The familiar model of a random alloy gives the two kinds of atom different on-site levels and identical bonds. A foreign atom then scatters an electron with one fixed strength, the level difference $D$, whatever the energy $E$ of the final state. A larger atom also stretches its bonds and weakens the hopping along them. How much of the familiar picture survives?

The test case is a tight-binding model of germanium with ten per cent tin, with one $s$ and three $p$ orbitals per atom and round parameters. An electron starts at the conduction edge (pure $s$) or the valence edge (pure $p$). The tin atom still acts like an on-site scatterer, but its strength becomes

$$w(E)=D-h(E),$$

where $h$ is the bond part with its sign reversed. Hopping acting on a band state returns that state's energy, measured from the orbital level, so $h$ rises linearly with $E$. In panels (a) and (b), $w$ is the solid line's height minus the dashed line's.

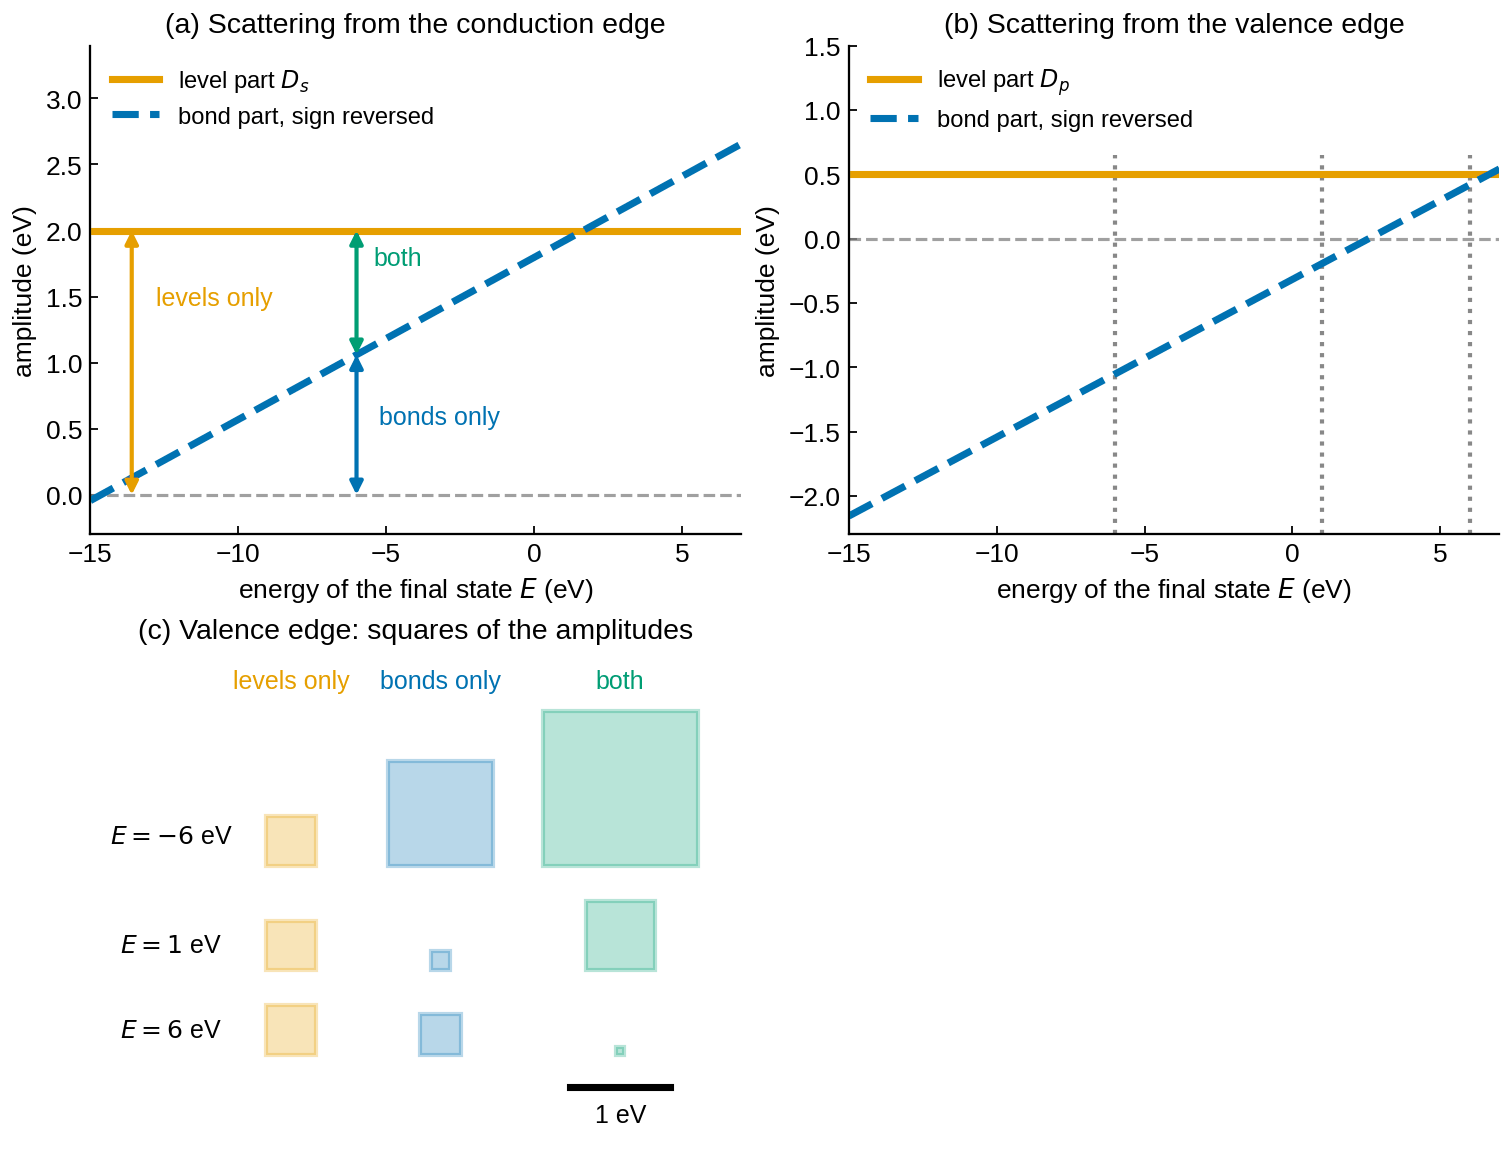

Now compare three scatterers in the same average crystal: levels only, bonds only, and both. Scattering probability contains $w^2$, drawn as areas in panel (c). Look for the smallest square in each row: every option wins once.

Panel (b) tells where the winner changes. The top row's winner keeps its place until the dashed line has climbed to $-D_p$, near $E=-1.5$ eV, where the two separate parts are equally strong. The middle row's winner yields when the dashed line reaches half the height of the solid one, near 4.6 eV, because there $h=D_p-h$.

The reason lies in the square:

$$w^2=D^2+h^2-2Dh .$$

Adding the areas of the two separate squares gives only the first two terms. At $E=-6$ eV, $h\approx-1.05$ eV, so the separate areas total $0.25+1.10=1.35$ eV², while the combined one is $1.55^2\approx2.40$ eV². The last term has added 1.05 eV². It changes sign where the dashed line crosses zero, and from there on a second difference between the atoms partly hides the first.

For the conduction edge the contest has only two winners. In panel (a), the blue and green arrows at $-6$ eV are almost equally long, so the handover lies close by, on their left. "Levels only" never wins in the plotted range: the dashed line would have to fall to $-2$ eV or rise above 4 eV.

So the local scatterer carries over from the familiar model, but its single strength does not. A tin atom can be nearly invisible for one final energy and conspicuous for another. To obtain the shift of a band edge, each $w^2$ must still be weighted by the available states on the orbital and divided by their energy distance from the edge.